# The Langreth line shape of an electronically damped vibration

## The premises

**Student:** A damped oscillator driven through a fixed dipole absorbs in a Lorentzian line. If the damping comes from electron–hole pairs in a metal, why should that do anything more than set the width?

**Lecturer:** Because the electrons that damp the vibration also carry part of its dipole, and they respond with a delay. We will calculate the absorption of one molecule on a metal film from five premises.

1. The molecule has one harmonic vibration, with displacement $Q$ from equilibrium, momentum $\Pi$ and reduced mass $M$. Its frequency is $\omega_b$ when the charge on the molecule is frozen.
2. The molecule has $N$ equivalent spin orbitals of energy $\varepsilon_a$, measured from the Fermi level. Each couples through matrix elements $V_k$ to its own continuum of metal states of energies $\varepsilon_k$. The band is wide and flat, so that $\Delta=\pi\sum_k|V_k|^2\delta(\varepsilon-\varepsilon_k)$ is a constant. The electrons do not interact and are at zero temperature.
3. A displacement shifts the orbital energy by $gQ$, with $g\neq0$.
4. The dipole along the molecular axis changes by $P=q_0Q+p\,\delta n$, where $\delta n$ is the change in the total occupation of the orbitals and $q_0$ is the dipole derivative at frozen charge. The axis points from the metal to the molecule, so an electron moved outward through a distance $d$ contributes $p=-ed$, with $e>0$. The dipole couples to a field $E(t)$ along this axis.
5. The response is linear, and the electrons feel the mean value of $Q$.

An oscillating quantity is the real part of its amplitude times $e^{-i\omega t}$, with $\omega>0$. A prime and a double prime denote real and imaginary parts.

**Student:** The film screens the light. Which field is $E$?

**Lecturer:** It is the local field at the molecule, with the film and its substrate in place. Absorption will mean the power that the molecule and its continua take from a local field of given amplitude. With $H_e$ for the electrons of premise 2, the Hamiltonian is

$$H=\frac{\Pi^2}{2M}+\frac12M\omega_b^2Q^2+H_e+gQ\,\delta n-E\,(q_0Q+p\,\delta n).\tag{1}$$

The two terms that contain $\delta n$ combine into $u\,\delta n$, where

$$u=gQ-pE.\tag{2}$$

The vibration and the field therefore act on the electrons through one and the same quantity, the level shift $u$.

## The delay of the charge

**Student:** In the Born–Oppenheimer picture the occupation follows the level instantly. You will have to derive the delay.

**Lecturer:** Start with $u=0$. Eliminating the metal amplitudes from the one-electron Schrödinger equation gives the orbital $|a\rangle$ the self-energy $\sum_k|V_k|^2/(\varepsilon-\varepsilon_k+i0)$. For a wide flat band its principal value vanishes and it equals $-i\Delta$. The orbital's Green function is then $1/(\varepsilon-\varepsilon_a+i\Delta)$, and $-1/\pi$ times its imaginary part is the projected density of states,

$$\rho(\varepsilon)=\sum_m|\langle a|m\rangle|^2\delta(\varepsilon-\varepsilon_m)=\frac{\Delta/\pi}{(\varepsilon-\varepsilon_a)^2+\Delta^2}.\tag{3}$$

Here $|m\rangle$ are the eigenstates of the coupled one-electron Hamiltonian $h$. Their energies are $\varepsilon_m$, and their occupations $f_m=f(\varepsilon_m)$ are 1 below the Fermi level and 0 above it.

Now switch on $u$ slowly from the distant past, which adds $i0$ to $\hbar\omega$. The one-electron density matrix obeys $i\hbar\dot\sigma=[h+u|a\rangle\langle a|,\sigma]$. To first order in $u$, its element between states $m$ and $l$ satisfies

$$(\hbar\omega+i0-\varepsilon_m+\varepsilon_l)\,\delta\sigma_{ml}=u\,\langle m|a\rangle\langle a|l\rangle\,(f_l-f_m).$$

The occupation changes by $\delta n=N\sum_{ml}\langle a|m\rangle\,\delta\sigma_{ml}\,\langle l|a\rangle$. Equation (3) turns the two sums into integrals:

$$\delta n=-\chi(\omega)\,u,\qquad \chi(\omega)=N\iint d\varepsilon_1\,d\varepsilon_2\,\rho(\varepsilon_1)\rho(\varepsilon_2)\,\frac{f(\varepsilon_1)-f(\varepsilon_2)}{\varepsilon_2-\varepsilon_1-\hbar\omega-i0}.\tag{4}$$

**Student:** I see a double integral, but no delay.

**Lecturer:** Take its two parts in turn. At $\omega=0$ it is the response of the equilibrium occupation to a static shift of the level. That occupation is

$$n=N\int_{-\infty}^0\rho\,d\varepsilon=N\left[\frac12-\frac1\pi\arctan\frac{\varepsilon_a}{\Delta}\right],$$

and so, with $\rho_F=\rho(0)$,

$$\chi_0\equiv\chi(0)=-\frac{\partial n}{\partial\varepsilon_a}=N\rho_F.\tag{5}$$

The imaginary part follows from $\mathrm{Im}\,[1/(z-i0)]=\pi\delta(z)$. The delta function sets $\varepsilon_2=\varepsilon_1+\hbar\omega$, and the occupations require the first state to be filled and the second to be empty:

$$\chi''(\omega)=N\pi\int_{-\hbar\omega}^{0}\rho(\varepsilon)\,\rho(\varepsilon+\hbar\omega)\,d\varepsilon.\tag{6}$$

This counts electron–hole pairs of energy $\hbar\omega$. It is positive at every $\omega>0$, because the continuum has no gap to protect the electronic ground state.

Now add a sixth premise, $\hbar\omega\ll\sqrt{\varepsilon_a^2+\Delta^2}$. The right side is the distance from the Fermi level to the poles of $\rho$, so $\rho$ varies little over the range of the integral, and to first order $\chi''=N\pi\rho_F^2\hbar\omega$. Exchanging $\varepsilon_1$ and $\varepsilon_2$ in (4) gives $\chi(-\omega)=\chi(\omega)^*$, so the smooth function $\chi'$ is even and has no first-order term. Hence

$$\chi(\omega)=\chi_0\,(1+i\omega\tau_e),\qquad \tau_e=\pi\hbar\rho_F=\frac{\hbar\Delta}{\varepsilon_a^2+\Delta^2}.\tag{7}$$

To this order $1+i\omega\tau_e=e^{i\omega\tau_e}$, which in the time domain means $\delta n(t)=-\chi_0\,u(t-\tau_e)$. The charge takes the value that the Born–Oppenheimer picture would have assigned to it a time $\tau_e$ earlier.

## The polarizability

**Student:** That is the response to a prescribed shift. But $u$ contains $Q$, and $Q$ is pushed by the charge.

**Lecturer:** So we solve for both together. Ehrenfest's theorem applied to (1) gives $M\ddot Q=-M\omega_b^2Q-g\,\delta n+q_0E$. With the abbreviation $K=M(\omega_b^2-\omega^2)$, the amplitudes obey

$$KQ+g\,\delta n=q_0E,\qquad \delta n=-\chi\,(gQ-pE).$$

Substituting the second equation into the first gives

$$Q=\frac{q_0-gp\chi}{K-g^2\chi}\,E.\tag{8}$$

The dipole is $P=q_0Q+p\,\delta n=(q_0-gp\chi)\,Q+p^2\chi E$. The polarizability $\alpha=P/E$ is therefore

$$\alpha(\omega)=p^2\chi+\frac{(q_0-gp\chi)^2}{K-g^2\chi}.\tag{9}$$

The first term is the response of the electrons with the nuclei held still. In the second, the factor $q_0-gp\chi$ appears once because the field drives the vibration and once because the vibration produces a dipole. It enters as a square, not as a squared modulus, so its phase survives.

**Student:** The same $\chi$ sits in the numerator and in the denominator. What does it do in each?

**Lecturer:** Insert (7). The denominator becomes $M(\omega_0^2-\omega^2-i\gamma\omega)$, with

$$\omega_0^2=\omega_b^2-\frac{g^2\chi_0}{M},\qquad \gamma=\frac{g^2\chi_0\tau_e}{M}=\frac{N\pi\hbar\,g^2\rho_F^2}{M}.\tag{10}$$

The frequency $\omega_0$ contains the static response alone, so it is the Born–Oppenheimer frequency. We take the vibration to be stable and underdamped, $\omega_0^2>\gamma^2/4$. Without a field it obeys $\ddot Q+\gamma\dot Q+\omega_0^2Q=0$, so its amplitude decays as $e^{-\gamma t/2}$ and $\gamma$ is the decay rate of its energy.

The factor in the numerator becomes $q_0-gp\chi=q_d\,(1+i\omega\tau)$, with

$$q_c=-gp\chi_0,\qquad q_d=q_0+q_c,\qquad \tau=\frac{q_c}{q_d}\,\tau_e.\tag{11}$$

Here $q_c$ is the part of the dipole derivative that comes from charge transfer, and $q_d$ is the whole Born–Oppenheimer dipole derivative, which we take to be nonzero. Multiplying $q_d$ by the oscillator matrix element $\sqrt{\hbar/2M\omega_0}$ gives the transition dipole $\mu$. Then $q_d^2/M=2\omega_0\mu^2/\hbar$, and

$$\alpha(\omega)=p^2\chi+\frac{2\omega_0}{\hbar}\,\frac{[\mu\,(1+i\omega\tau)]^2}{\omega_0^2-\omega^2-i\gamma\omega}.\tag{12}$$

The delay has made the dynamic dipole complex: $\mu$ is replaced by $\mu(1+i\omega\tau)$.

## The line shape

**Student:** A phase on the dipole sounds like a matter of convention. How does it reach the absorbed power?

**Lecturer:** It is the phase of the dipole relative to the displacement, which no choice of time origin removes. For a field $E\cos\omega t$ the dipole is $E(\alpha'\cos\omega t+\alpha''\sin\omega t)$, and the cycle average of the field times $\dot P$ is

$$W=\tfrac12\,\omega\,\alpha''\,|E|^2.\tag{13}$$

Define

$$x=\frac{\omega^2-\omega_0^2}{\gamma\omega},\qquad y=\omega\tau.\tag{14}$$

The denominator in (9) is then $-M\gamma\omega\,(x+i)$, and the vibrational term is

$$\alpha_{\rm vib}=-\frac{q_d^2}{M\gamma\omega}\,\frac{(1+iy)^2}{x+i}=\frac{q_d^2}{M\gamma\omega}\,\frac{(1-y^2+2iy)(i-x)}{1+x^2}.$$

Its imaginary part is

$$\alpha_{\rm vib}''=\frac{q_d^2}{M\gamma\omega}\,\frac{1-y^2-2xy}{1+x^2}.\tag{15}$$

The term $-2xy$ is odd in $x$. The phase of the dipole has mixed the dispersive part of the oscillator's response into the absorption.

**Student:** Then something is wrong. Expression (15) is negative wherever $2xy>1-y^2$, and a system in its ground state cannot amplify light.

**Lecturer:** Expression (15) is the change in absorption caused by letting the nuclei move. The total includes the first term of (9), the direct excitation of pairs by the field. From (7), (10) and (11) we have $g^2\chi''=M\gamma\omega$ and $gp\chi''=-q_d\,y$, so that term has the imaginary part

$$p^2\chi''=\frac{(gp\chi'')^2}{g^2\chi''}=\frac{q_d^2}{M\gamma\omega}\,y^2.$$

Add it to (15) over the common denominator $1+x^2$. The numerator is

$$1-y^2-2xy+y^2(1+x^2)=(1-xy)^2.$$

The factor $\omega$ in (13) cancels the $1/\omega$ in $\alpha''$, and we obtain the Langreth line shape:

$$\boxed{\,W=\frac{q_d^2\,|E|^2}{2M\gamma}\,L,\qquad L=\frac{(1-xy)^2}{1+x^2}\,}\tag{16}$$

The prefactor is independent of frequency, and $L$ is nowhere negative.

**Student:** You cut $\chi$ off at first order in $\omega$ and then relied on terms in $y^2$ to complete the square. Is the square an accident of the truncation?

**Lecturer:** We can obtain it without truncating. The level shift does work on the electrons at the rate $\dot u\,\delta n$, whose cycle average is $\tfrac12\omega\chi''|u|^2$. In the steady state this equals $W$, since the oscillator has no other loss. Inserting (8) into (2), the terms in $\chi$ cancel from the numerator:

$$u=\frac{gq_0-pK}{K-g^2\chi}\,E,\qquad W=\frac{\omega\chi''}{2}\,\frac{(gq_0-pK)^2}{|K-g^2\chi|^2}\,|E|^2.\tag{17}$$

For the full $\chi$ of (4), define $\omega_0^2=\omega_b^2-g^2\chi'/M$, $q_d=q_0-gp\chi'$, $\gamma=g^2\chi''/M\omega$ and $y=-gp\chi''/q_d$. Then $K=g^2\chi'-g^2\chi''x$, which gives

$$gq_0-pK=gq_d\,(1-xy),\qquad |K-g^2\chi|^2=(M\gamma\omega)^2(1+x^2).$$

With these, (17) is (16) again. The square follows from the first five premises, and the sixth serves to make $\omega_0$, $q_d$, $\gamma$ and $\tau$ independent of frequency.

**Student:** So the absorption vanishes at $xy=1$, although pairs of that energy are available. Why are none created?

**Lecturer:** At that frequency the level shift $gQ$ from the driven vibration cancels the shift $-pE$ from the field. Equation (17) shows that $u=0$, so the electrons are not perturbed. Since $xy=\tau(\omega^2-\omega_0^2)/\gamma$, the zero lies at

$$\omega_z^2=\omega_0^2+\frac{\gamma}{\tau}=\omega_b^2-\frac{gq_0}{pM},\tag{18}$$

provided $p\neq0$ and this expression is positive. The zero is destructive interference between the direct route into the continuum and the route through the vibration.

## Width and asymmetry

**Student:** Interference between a discrete state and a continuum should give a Fano profile. Does yours?

**Lecturer:** Take a narrow line, $\gamma\ll\omega_0$, and frequencies with $|\omega-\omega_0|\ll\omega_0$. Then $x\simeq2(\omega-\omega_0)/\gamma$, and $y$ may be replaced by $y_0=\omega_0\tau$. For $y_0\neq0$,

$$L=y_0^2\,\frac{(x+q_F)^2}{1+x^2},\qquad q_F=-\frac1{y_0},\tag{19}$$

which is the Fano profile with asymmetry parameter $q_F$. To locate the peak, use the identity

$$1+y_0^2-L=\frac{(x+y_0)^2}{1+x^2}.$$

It shows that the maximum is $1+y_0^2$ and lies at $x=-y_0$. At half that height $L$ equals the right side, so $1-xy_0=\pm(x+y_0)$. For $|y_0|<1$ the two solutions lie on opposite sides of the peak:

$$x_+=\frac{1-y_0}{1+y_0},\qquad x_-=-\frac{1+y_0}{1-y_0}.$$

Their distances from the peak, multiplied by $\gamma/2$, are the half widths on the high-frequency and low-frequency sides:

$$w_\pm=\frac\gamma2\,\frac{1+y_0^2}{1\pm y_0},\qquad \frac{w_-}{w_+}=\frac{1+y_0}{1-y_0}.\tag{20}$$

For $\tau>0$ the line is broader on its low-frequency side, and the zero lies above it. By (11), this is the case when $q_c$ and $q_d$ have the same sign.

**Student:** I could fit $\gamma$ and $\tau$ as two unrelated numbers. In what sense do they have one origin?

**Lecturer:** Equations (10) and (11) can be written as

$$\gamma=(\omega_b^2-\omega_0^2)\,\tau_e,\qquad \tau=\frac{q_c}{q_d}\,\tau_e.\tag{21}$$

The width is the delay times the electronic softening of the squared frequency. The asymmetry time is the same delay times the share of the dipole derivative that the delayed charge carries. In the Born–Oppenheimer limit, $\tau_e\to0$ at fixed $\chi_0$, both vanish together.

**Student:** Then a symmetric line would rule out electronic damping.

**Lecturer:** That does not follow. If $p=0$, the charge flow carries no dipole, so $\tau=0$ and $L=1/(1+x^2)$, while $\gamma$ keeps its value. The implication runs the other way: $\tau\neq0$ requires $g\chi_0\tau_e\neq0$, and therefore $\gamma>0$.

## Inequivalent channels

**Student:** You made all the orbitals equivalent. Over a magnetic film the two spin directions could see different levels, and some pairs might couple to the field without coupling to the vibration. Does the square survive?

**Lecturer:** Give each independent channel $j$ its own $g_j$, $p_j$ and $\chi_j$, with $\chi_j''>0$. Each obeys $\delta n_j=-\chi_j(g_jQ-p_jE)$. The elimination that led to (9) goes through with $p^2\chi$, $gp\chi$ and $g^2\chi$ replaced by the corresponding sums over $j$. Equation (15) keeps its form, now with $M\gamma\omega=\sum_jg_j^2\chi_j''$ and $q_d\,y=-\sum_jg_jp_j\chi_j''$. The direct term is $\sum_jp_j^2\chi_j''$, and after the part needed to complete the square is taken from it we have

$$\alpha''=\frac{q_d^2}{M\gamma\omega}\,L+B,\qquad B=\sum_jp_j^2\chi_j''-\frac{\left(\sum_jg_jp_j\chi_j''\right)^2}{\sum_jg_j^2\chi_j''}.\tag{22}$$

The Cauchy–Schwarz inequality gives $B\geq0$, with equality when $p_j/g_j$ is the same in every channel. Spin-split levels that share $g$ and $p$ therefore keep the zero. Channels with different ratios put the same line shape on a background $B$, which contains no vibrational resonance and fills in the zero.

## A model of CO on an ultrathin Fe film on MgO

**Student:** Under the sixth premise the delay is a small fraction of a vibrational period. Can it skew the line by an appreciable amount?

**Lecturer:** Take a model of the C–O stretch on an iron film supported by MgO. The film supplies the flat continuum of premise 2, and the MgO is treated as an inert support that enters through the local field. The masses 12 amu and 16 amu give $M$ = 6.86 amu. All other parameters are assumed, so the results belong to the model and are not properties of the real interface.

We assume $N$ = 4 equivalent spin orbitals, representing two antibonding orbitals with two spin directions each, with $\varepsilon_a$ = 1.5 eV and $\Delta$ = 1 eV. We assume a level slope $g$ = −5 eV/Å, a transfer distance $d$ = 1 Å and a frozen-charge derivative $q_0/e$ = −0.5. The assumed Born–Oppenheimer wavenumber is $\omega_0/2\pi c$ = 2000 cm⁻¹, where $c$ is the speed of light.

| Quantity | Equation | Value |
|---|---|---|
| Density of states $\rho_F$ | (3) | 0.0979 eV⁻¹ |
| Charge delay $\tau_e$ | (7) | 0.203 fs |
| Frozen-charge wavenumber $\omega_b/2\pi c$ | (10) | 2095 cm⁻¹ |
| Damping $\gamma/2\pi c$ | (10) | 14.8 cm⁻¹ |
| Energy lifetime $1/\gamma$ | (10) | 0.358 ps |
| Charge-transfer derivative $q_c/e$ | (11) | −1.96 |
| Total derivative $q_d/e$ | (11) | −2.46 |
| Asymmetry time $\tau$ | (11) | 0.161 fs |
| Asymmetry $y_0=\omega_0\tau$ | (14) | 0.0608 |
| Fano parameter $q_F$ | (19) | −16.5 |
| Zero of absorption $\omega_z/2\pi c$ | (18) | 2118 cm⁻¹ |

**Student:** Do those parameters satisfy the conditions you imposed?

**Lecturer:** The ratio $\hbar\omega_0/\sqrt{\varepsilon_a^2+\Delta^2}$ of the sixth premise is 0.138. At $\omega_0$ the integral (6) exceeds its first-order form by 1.4 percent. The narrow-line parameter $\gamma/\omega_0$ is 0.0074.

Since $q_c$ and $q_d$ have the same sign, $y_0$ is positive, and (20) predicts $w_-/w_+$ = 1.129. Solving (16) numerically, with the full frequency dependence of $x$ and $y$ in (14), puts the peak 0.45 cm⁻¹ below the Born–Oppenheimer wavenumber. The half widths are 7.90 cm⁻¹ on the low side and 7.02 cm⁻¹ on the high side, a ratio of 1.125. In this model a single delay of 0.203 fs gives the line its full width of 14.9 cm⁻¹ and makes its low-frequency half 13 percent wider than its high-frequency half.

Completing the square in (16) changes the wings of the line far more than its core. The figure shows $L$ for this model on a logarithmic scale, together with the Lorentzian $1/(1+x^2)$ of the same $\omega_0$ and $\gamma$ and the direct term $y^2$ that would remain with the nuclei held still. The absorption exceeds the Lorentzian below $\omega_0$ and falls under it above, vanishing at 2118 cm⁻¹, where the direct route and the route through the vibration cancel.

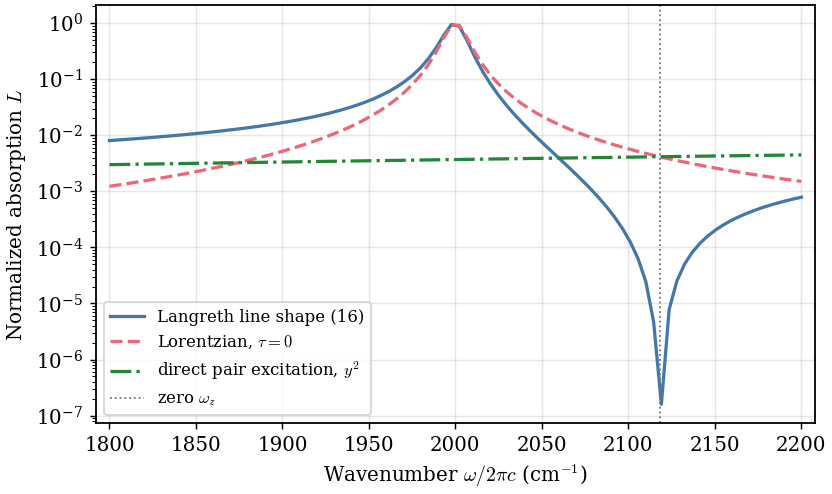

